## Problem

I have a straight exhaust line that carried chlorine and now has to be cleared with nitrogen. It is closed by a valve at each end, with a nitrogen inlet and a pump port. The data are:

| Quantity | Value |
|---|---|
| inner diameter $d$ | 100 mm |
| length $\ell$ | 12 m |
| gas temperature $T$ | 300 K |
| upper pressure $P_H$ | 100000 Pa |
| base pressure $P_L$ | 1000 Pa |
| initial chlorine mole fraction $x_0$, rest nitrogen | 0.02 |
| highest permitted final mole fraction $x_t$ | 1 × 10⁻⁷ |

The line starts at $P_H$ and must end at $P_H$. I compare two procedures:

- **Cycle purge:** pump down to $P_L$ with the inlet closed, refill to $P_H$ with the pump port closed, and repeat.
- **Flow purge:** hold the line at $P_H$ while nitrogen enters and mixture leaves.

My premises are an ideal gas at constant temperature, uniform composition in the line at every moment, and chlorine-free nitrogen. The pump removes the mixture as it is, without separating it. Nothing leaks in, flows back or comes off the walls. I count the nitrogen admitted to the line and nothing else.

I want to find:

1. the number of cycles needed and the mole fraction they leave;
2. the nitrogen used by the cycles, and by a flow purge that reaches the same mole fraction;
3. the nitrogen used by a flow purge stopped at $x_t$, and the highest base pressure at which the same number of cycles still meets $x_t$;
4. the effect of changing the base pressure to 10000 Pa, 100 Pa or 10 Pa;
5. the nitrogen used if I pump down once, flow nitrogen at $P_L$, and then refill, with the final mole fraction of part 1.

## Solution

### One balance for every procedure

Let $N$ be the total amount of gas in the line, $x$ its chlorine mole fraction, and $q_\text{in}$ and $q_\text{out}$ the molar flows in and out. The total and the chlorine balances are

$$\frac{dN}{dt}=q_\text{in}-q_\text{out},\qquad \frac{d(xN)}{dt}=-x\,q_\text{out}.$$

I expand the second and insert the first. The outflow cancels:

$$N\frac{dx}{dt}=-x\,q_\text{in}.$$

With the logarithmic dilution $L=\ln(x_0/x)$, the nitrogen admitted, $G=\int q_\text{in}\,dt$, therefore obeys

$$dG=N\,dL .$$

So a given step of logarithmic dilution costs nitrogen in proportion to the gas present in the line at that moment. Both procedures follow from this one relation.

**Flow purge.** Here $N$ stays at $N_H=P_HV/(RT)$, where $V$ is the line volume and $R$ the gas constant. Integration gives

$$G_\text{flow}=N_H\ln\frac{x_0}{x}.$$

**Cycle purge.** During pump-down $q_\text{in}=0$, so $x$ does not change. The amount of gas falls from $N_H$ to $rN_H$, with $r=P_L/P_H$ and $0<r<1$. During the refill $q_\text{out}=0$, so $dG=dN$ and $dL=dN/N$. The refill thus takes $(1-r)N_H$ of nitrogen and adds $\ln(1/r)$ to $L$. After $n$ complete cycles

$$x_n=x_0r^n,\qquad G_\text{cyc}=n(1-r)N_H .$$

A flow purge to the same $x_n$ needs $N_H\,n\ln(1/r)$. The number of cycles cancels in the ratio:

$$\boxed{\;\Phi(r)=\frac{G_\text{cyc}}{G_\text{flow}}=\frac{1-r}{\ln(1/r)}\;}$$

To see how $\Phi$ behaves, I write it as an integral:

$$\Phi(r)=\int_0^1 r^{s}\,ds .$$

For $0<r<1$ the integrand is below one at every $s>0$, so $\Phi<1$. At every $s>0$ it also increases with $r$, so a lower base pressure gives a smaller $\Phi$. The integral has a direct meaning: $r^sN_H$ is the gas content during the refill when a fraction $s$ of that refill's logarithmic dilution is still to come. Hence $\Phi N_H$ is the gas content averaged over the logarithmic dilution.

As $r\to0$, the product $\Phi\ln(1/r)=1-r$ tends to one. The factor then falls as $1/\ln(1/r)$, which is a logarithmic decrease.

### Part 1: number of cycles

The pressure ratio is $r=P_L/P_H=$ 0.0100. The required dilution is $D=x_0/x_t=$ 2.00 × 10⁵. The condition $x_0r^n\le x_t$ gives

$$n\ge\frac{\ln D}{\ln(1/r)},$$

whose right-hand side is 2.65. The smallest whole number that satisfies it is $n=$ 3. These cycles leave a mole fraction $x_n=x_0r^n$ of 2.00 × 10⁻⁸. This lies below $x_t$, because the number of cycles had to be rounded up.

### Part 2: nitrogen at equal dilution

The volume is

$$V=\frac{\pi d^2\ell}{4},$$

or 0.0942 m³. With 1 Pa m³ = 1 J, the gas content at the upper pressure is

$$N_H=\frac{P_HV}{RT},$$

that is, (100000 Pa × 0.0942 m³) / (8.314 J/(mol K) × 300 K) = 3.78 mol.

The cycles use

$$G_\text{cyc}=n(1-r)N_H,$$

which is 3 × (1 − 0.0100) × 3.78 mol = 11.2 mol.

For the flow purge to the same final mole fraction, the logarithmic dilution is $\ln(x_0/x_n)=$ 13.8. It uses 13.8 × 3.78 mol = 52.2 mol.

The ratio of the two amounts is 0.215. The boxed formula, evaluated from $r$ alone, gives 0.215. Under the stated premises the cycles save 41.0 mol of nitrogen.

### Part 3: stopping at the limit

A flow purge can stop as soon as $x=x_t$. It then needs

$$G_t=N_H\ln D,$$

or 46.1 mol. Against this amount the cycles of part 2 stand at a ratio of 0.243. This is larger than $\Phi(r)$, because the cycles dilute further than the limit asks.

I can remove the excess dilution by raising the base pressure until $x_0r^n=x_t$. This gives

$$r_*=D^{-1/n},\qquad P_{L*}=P_H\,D^{-1/n}.$$

For $n=$ 3 the pressure is $P_{L*}=$ 1710 Pa. The nitrogen used becomes $n(1-r_*)N_H$, or 11.14 mol, compared with 11.22 mol at the original base pressure. Both procedures now end at $x_t$, and their ratio is $\Phi(r_*)=$ 0.242.

### Part 4: changing the base pressure

For each base pressure I recompute $r$, the factor $\Phi$, the smallest sufficient $n$, and the nitrogen used by those cycles.

| $P_L$ (Pa) | $\Phi(r)$ | $n$ | $x_n$ | $G_\text{cyc}$ (mol) |
|---|---|---|---|---|
| 10000 | 0.391 | 6 | 2.00 × 10⁻⁸ | 20.40 |
| 1000 | 0.215 | 3 | 2.00 × 10⁻⁸ | 11.22 |
| 100 | 0.145 | 2 | 2.00 × 10⁻⁸ | 7.549 |
| 10 | 0.109 | 2 | 2.00 × 10⁻¹⁰ | 7.556 |

Going from 1000 Pa to 10 Pa divides the base pressure by 100, but multiplies $\Phi$ by 0.505. That is the logarithmic decrease in numbers.

The last two rows have the same number of cycles. Between them $\Phi$ falls, yet the nitrogen used rises slightly. There is no contradiction: $\Phi$ compares the cycles with a flow purge to the mole fraction that the cycles reach, and that mole fraction is lower in the last row. At fixed $n$ the amount $n(1-r)N_H$ grows as $r$ falls. In the table, a lower base pressure saves nitrogen only where it reduces the number of cycles.

### Part 5: flowing at the base pressure

The relation $dG=N\,dL$ suggests diluting while the line holds little gas. I pump down once, then admit nitrogen and pump at equal molar rates, so that the pressure stays at $P_L$. A final refill returns the line to $P_H$.

The refill contributes $\ln(1/r)$ to the logarithmic dilution and takes $(1-r)N_H$. The total has to be $n\ln(1/r)$, so $(n-1)\ln(1/r)$ remains for the flow at $P_L$, where the gas content is $rN_H$. The nitrogen used is

$$G_\text{low}=N_H\left[(1-r)+(n-1)\,r\ln\frac1r\right].$$

For the original data this is 4.09 mol, against 11.2 mol for the cycles and 52.2 mol for the flow purge at $P_H$.

By $dG=N\,dL$, the gas content is the slope of the nitrogen admitted against the logarithmic dilution, plotted here for the three procedures with $P_H=$ 100000 Pa, $P_L=$ 1000 Pa and the line at 300 K. The flow purge at $P_H$ climbs at a constant steep slope, while the cycles start each refill almost flat and steepen as the line fills. With the flow at $P_L$ the curve stays almost flat until the final refill, the only steep rise it has.

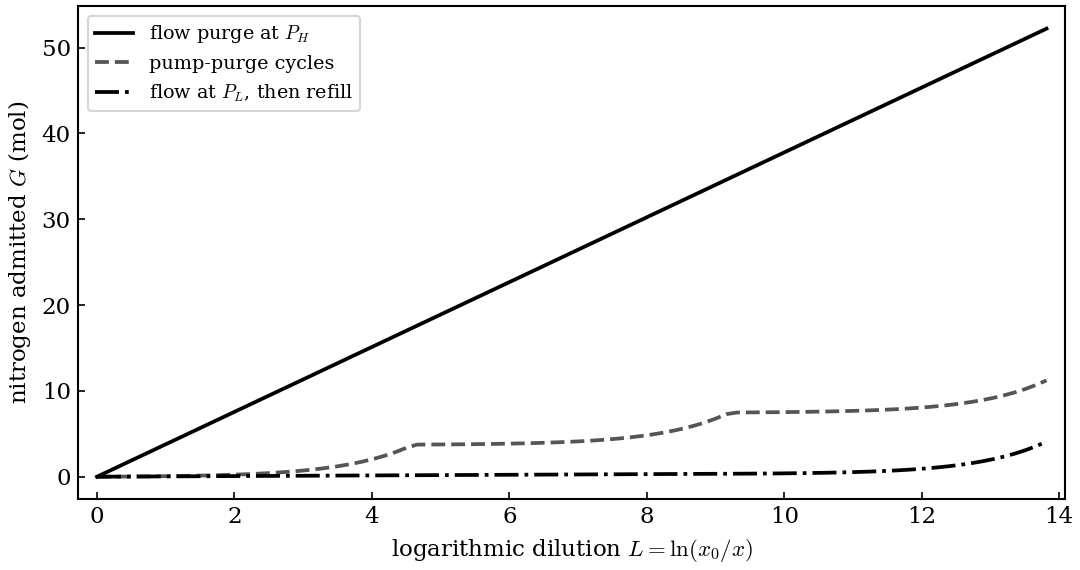

The ordering does not depend on these particular data. The difference from the cycle purge is

$$G_\text{cyc}-G_\text{low}=(n-1)N_H\left[1-r-r\ln\frac1r\right].$$

Since $\ln u<u-1$ for $u>1$, setting $u=1/r$ gives $r\ln(1/r)<1-r$. The bracket is positive, so for $n\ge2$ the flow at $P_L$ uses less nitrogen than the cycles. The saving by cycles is thus a saving relative to a flow purge at $P_H$, and it comes from diluting while the line holds less gas.

### Results

| Procedure, all ending at $x_n$ and $P_H$ | Nitrogen (mol) | Relative to flow at $P_H$ |
|---|---|---|
| flow purge at $P_H$ | 52.2 | 1 |
| 3 pump-purge cycles | 11.2 | 0.215 |
| one pump-down, flow at $P_L$, refill | 4.09 | 0.0783 |